\section*{Margin comments on the Coulomb gap: scaling, limits and a metal gate}

\paragraph{Conventions.}
Temperature is zero. Dopant sites lie at random in a plane inside a uniform dielectric of relative permittivity $\kappa$, and a perfect metal plane, the gate, runs parallel at distance $d$. SI units are used, with
\begin{equation}
C=\frac{e^2}{4\pi\epsilon_0\kappa},\qquad
U(r)=C\left(\frac1r-\frac1{\sqrt{r^2+4d^2}}\right).
\end{equation}
The second term of $U$ comes from the image charge. The attraction of a charge to its own image shifts all sites alike and is absorbed in the chemical potential $\mu$. Site energies $E_i$ include the Coulomb field of all other charges, $\varepsilon=|E-\mu|$, and $g(\varepsilon)$ is the density of sites per energy and area (per volume in three dimensions), taken even about $\mu$. Without the interaction constraint it would be a constant $g_0$ at all energies.

\paragraph{Beside ``the ground state is stable''.}
Move an electron from an occupied site $i$ to an empty site $j$. The energy $E_j$ was computed with the electron still at $i$, so it contains a repulsion $U(r_{ij})$ that the move removes. The cost must be positive:
\begin{equation}
E_j-E_i-U(r_{ij})>0
\quad\Longrightarrow\quad
\varepsilon_i+\varepsilon_j>U(r_{ij}).
\end{equation}
Two sites on opposite sides of $\mu$ with $\varepsilon_i+\varepsilon_j=s$ must therefore be farther apart than $R(s)$, defined by $U(R)=s$.

\paragraph{Beside ``the self-consistent equation''.}
The inequality concerns pairs, so a closure is needed to obtain $g$. The premise adopted here is that forbidden partners are counted as independent, and that each forbidden pair is charged half to either member:
\begin{equation}
g(\varepsilon)=g_0\exp\left[-\frac12\int_0^\infty g(\varepsilon')\,\pi R^2(\varepsilon+\varepsilon')\,d\varepsilon'\right].
\end{equation}
Since $R$ falls with its argument, $g$ rises with $\varepsilon$. All coefficients below are those of this closure.

\paragraph{Beside ``dimensional analysis gives the power''.}
Take $d\to\infty$, so that $R=C/s$. In $D$ dimensions $C$ is an energy times a length, and $g$ is an inverse energy times an inverse length to the power $D$. If $g_0$ drops out near $\mu$, the one combination left is $g=A\,\varepsilon^{D-1}/C^D$. The closure supplies $A$. With $V_D$ the volume of the unit ball ($V_2=\pi$, $V_3=4\pi/3$), the disc area $\pi R^2$ becomes $V_DR^D$, and the logarithmic derivative is
\begin{equation}
\frac{d\ln g}{d\ln\varepsilon}
=\frac{V_DC^D}{2}\,D\,\varepsilon\int_0^\infty\frac{g(\varepsilon')\,d\varepsilon'}{(\varepsilon+\varepsilon')^{D+1}} .
\end{equation}
For the power law the left side is $D-1$ and the right side is $V_DA/2$. Hence $A=2(D-1)/V_D$, or
\begin{equation}
g=\frac{2}{\pi}\frac{\varepsilon}{C^2}\quad(D=2),\qquad
g=\frac{3}{\pi}\frac{\varepsilon^2}{C^3}\quad(D=3).
\end{equation}
A weight $w$ in place of the half would change $A$ to $(D-1)/(wV_D)$ and leave the power as it is.

\paragraph{Beside ``the width of the gap''.}
Let the width $\Delta$ be the energy at which the power law reaches $g_0$:
\begin{equation}
\Delta=\frac{\pi}{2}C^2g_0\quad(D=2),\qquad
\Delta_3=\left(\frac{\pi}{3}C^3g_0\right)^{1/2}\quad(D=3).
\end{equation}
In three dimensions, let the compensation $K$ (acceptors per donor) be near $1/2$ and let the charged impurities themselves spread the donor levels. With donor density $N$ the spread is then of the order of $\varepsilon_D=CN^{1/3}$. Setting $g_0=N/\varepsilon_D$ gives $\Delta_3=\sqrt{\pi/3}\,\varepsilon_D$, with a prefactor of 1.02. Under these premises the gap is as wide as the donor band, to order of magnitude. From here on $D=2$.

\paragraph{Beside ``far from $\mu$ the density is unperturbed''.}
For $\varepsilon\gg\Delta$ and no gate, put $g=g_0$ under the integral. The exponent becomes $-\Delta/\varepsilon$, so
\begin{equation}
g=g_0\left(1-\frac{\Delta}{\varepsilon}+\dots\right).
\end{equation}
The gap thus has a slow outer wing, of relative depth $\Delta/\varepsilon$.

\paragraph{Beside ``close to $\mu$ the density is linear''.}
How does $g$ approach the linear law as $\varepsilon/\Delta\to0$? Insert $g=(2/\pi C^2)\,\varepsilon(1+b\,\varepsilon^p)$ with $0<\mathrm{Re}\,p<1$ and keep first order in $b$. The logarithmic derivative requires
\begin{equation}
p=2\int_0^\infty\frac{y^{1+p}\,dy}{(1+y)^3}=\frac{\pi p(1+p)}{\sin\pi p}
\quad\Longrightarrow\quad \sin\pi p=\pi(1+p).
\end{equation}
For real $p$ in this interval the right side exceeds 1, so there is no real solution. A complex pair exists, with real part 0.341 and imaginary part 0.716 in modulus. The corresponding correction is a power of $\varepsilon$ times an oscillation in $\ln\varepsilon$. Its envelope shrinks by a factor of 0.208 when $\varepsilon$ falls a hundredfold. The choice $p=0$ fails, because the integral equation then reads $0=1$; the coefficient $2/\pi$ is therefore not adjustable.

\paragraph{Beside ``a gate screens the interaction''.}
The two limits of $U$, with their leading corrections, are
\begin{equation}
U=\frac{C}{r}-\frac{C}{2d}+\dots\ (r\ll d),\qquad
U=\frac{2Cd^2}{r^3}\left(1-\frac{3d^2}{r^2}+\dots\right)\ (r\gg d).
\end{equation}
The leading forms $C/r$ and $2Cd^2/r^3$ cross at $r=\sqrt2\,d$. The tail makes the total forbidden area finite. Integration by parts gives
\begin{equation}
\int_0^\infty R^2(s)\,ds=\int_0^\infty 2r\,U(r)\,dr=4Cd .
\end{equation}
Setting $g=g_0$ in the closure at $\varepsilon=0$ yields the exponent $-\eta$, where
\begin{equation}
\eta=2\pi Cg_0d=\frac{\Delta}{C/4d}.
\end{equation}
This is the dimensionless parameter of the gated problem. It compares the width of the ungated gap with the energy $C/4d$, and the crossover $\eta=1$ lies at $d^*=1/(2\pi Cg_0)$.

\paragraph{Beside ``the density vanishes at $\mu$''.}
With a gate it does not. Since $g(0)\le g\le g_0$, the closure at $\varepsilon=0$ gives
\begin{equation}
e^{-\eta}\le\frac{g(0)}{g_0}\le\frac{W(\eta)}{\eta},\qquad W e^{W}=\eta ,
\end{equation}
where $W$ is the Lambert function. The lower bound uses $g\le g_0$. The upper one follows from $\ln[g_0/g(0)]\ge\eta\,g(0)/g_0$.

$\eta$ is varied on a logarithmic axis, and the two curves are the bounds on $g(0)/g_0$, which contain no other parameter. For $\eta\ll1$ they nearly coincide just below 1, so the density at $\mu$ is almost fixed by them. Beyond the crossover $\eta=1$ the lower bound soon becomes negligible while the upper one falls slowly, and the bracket leaves $g(0)$ uncertain by a large factor.

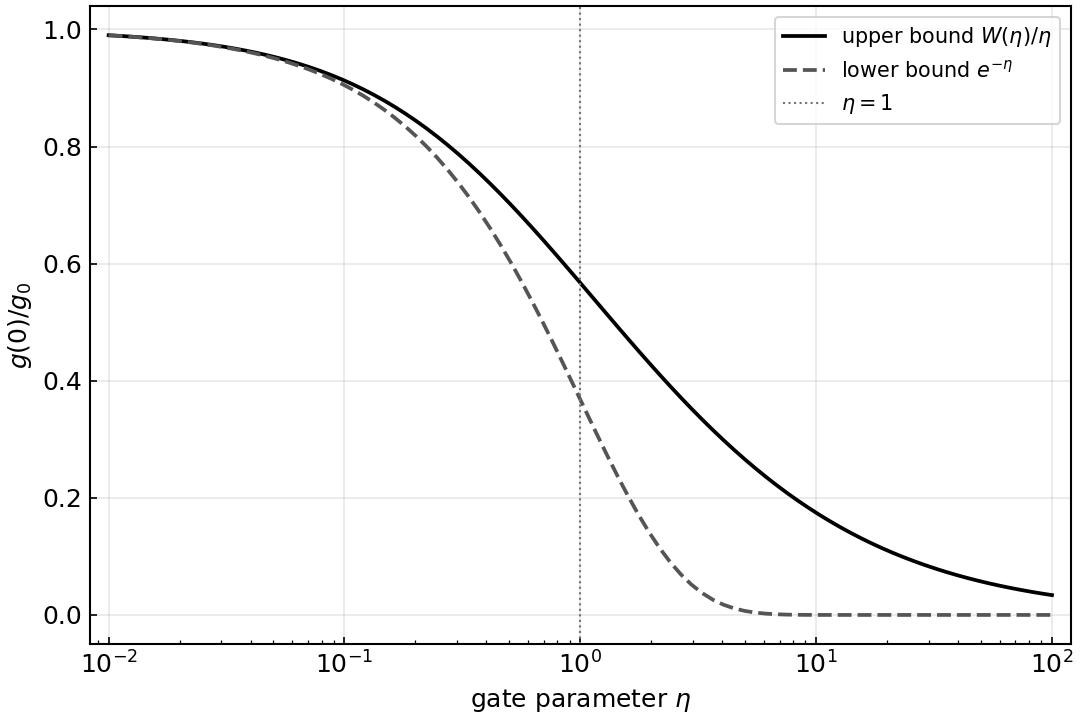

\paragraph{Near gate, $\eta\ll1$.}
Define $S(\varepsilon)=(\pi g_0/2)\int_\varepsilon^\infty R^2\,ds$, so that $S(0)=\eta$. To first order $g/g_0=1-S(\varepsilon)$, and integration by parts gives, with $R=R(\varepsilon)$,
\begin{equation}
S(\varepsilon)=\frac{\eta}{4Cd}\left[2C\left(R-\sqrt{R^2+4d^2}+2d\right)-\varepsilon R^2\right].
\end{equation}
Putting this $g$ back into the exponent at $\varepsilon=0$ gives $\int_0^\infty(-S')(1-S)\,d\varepsilon=\eta-\eta^2/2$. Therefore
\begin{equation}
\frac{g(0)}{g_0}=1-\eta+\eta^2+\dots
\end{equation}
The gap has become a shallow dip of depth $\eta$.

\paragraph{The bottom of the dip, any $\eta$.}
For $\varepsilon\to0$ the large-distance tail gives $R^2=(2Cd^2/s)^{2/3}$. The change of the exponent comes from $\varepsilon'$ of the order of $\varepsilon$, where $g$ may be replaced by $g(0)$. The remaining integral $\int_0^\infty[y^{-2/3}-(1+y)^{-2/3}]\,dy$ equals 3, so
\begin{equation}
g(\varepsilon)=g(0)\left[1+\frac{3\pi}{2}\,g(0)\,(2Cd^2)^{2/3}\,\varepsilon^{1/3}+\dots\right].
\end{equation}
The dip ends in a cusp with vertical tangents.

\paragraph{Far gate, $\eta\gg1$.}
Now there is a window $C/4d\ll\varepsilon\ll\Delta$ in which pairs are shorter than $d$ and the linear law holds. The gate lowers $U$ by $C/2d$, so $R=C/(s+C/2d)$. Insert $g=(2/\pi C^2)(\varepsilon+b)$ into the logarithmic derivative and collect the terms in $1/\varepsilon$: $-b=b-C/2d$. Hence $b=C/4d$ and the gate correction is
\begin{equation}
g=\frac{2}{\pi C^2}\left(\varepsilon+\frac{C}{4d}+\dots\right)
=\frac{2\varepsilon}{\pi C^2}+\frac{1}{2\pi Cd}+\dots
\end{equation}
The gate adds a constant density $1/(2\pi Cd)$, independent of $g_0$. At the geometric middle of the window, $\varepsilon=(\Delta C/4d)^{1/2}$, this addition is $\eta^{-1/2}$ of the linear term. Below $\varepsilon\approx C/4d$ the expansion ends, and the bound takes over: $g(0)\le W(\eta)/(2\pi Cd)$, where $W(\eta)\le\ln\eta$ for $\eta\ge e$ (here $e$ is the base of natural logarithms).

\paragraph{Numbers for a gated dopant plane.}
Consider a model semiconductor with assumed $\kappa=$ 12 and an assumed background density $g_0=$ 2 × 10⁹ cm$^{-2}$\,meV$^{-1}$. Then $C=$ 120 meV\,nm, the ungated width is $\Delta=$ 0.452 meV, and the crossover distance is $d^*=$ 66.3 nm. Three gate distances give the following values; the last two columns bracket $g(0)/g_0$.

\begin{center}
\begin{tabular}{lllll}
$d$ (nm) & $\eta$ & $C/4d$ (meV) & $e^{-\eta}$ & $W(\eta)/\eta$\\
\hline
5 & 0.0754 & 6.00 & 0.927 & 0.932\\
50 & 0.754 & 0.600 & 0.470 & 0.624\\
1000 & 15.1 & 0.0300 & 2.83 × 10⁻⁷ & 0.134
\end{tabular}
\end{center}

At 5 nm the expansion through $\eta^2$ gives $g(0)/g_0=$ 0.930, which lies between the two bounds. The cusp formula with $g(0)$ replaced by $g_0$ then predicts a relative rise of 0.0067 between $\mu$ and an energy 0.01 meV away.

At 50 nm, $\eta$ is below 1 but not small, and the bounds are the statement to use.

At 1000 nm the window of the linear law runs from 0.0300 to 0.452 meV. The gate adds 1.33 × 10⁸ cm$^{-2}$\,meV$^{-1}$ there, and in the middle of the window this is a fraction 0.258 of the linear term.

\paragraph{Beside the final formula: where each form applies.}
For $\eta\gg1$, lowering $\varepsilon$ from large values leads through three forms: the wing $g_0(1-\Delta/\varepsilon)$, the linear law $2\varepsilon/\pi C^2$ below $\Delta$, and a nonzero floor below $C/4d$. For $\eta\ll1$ the floor energy lies above $\Delta$, the linear stretch is absent, and $g$ stays within a fraction $\eta$ of $g_0$ at every energy.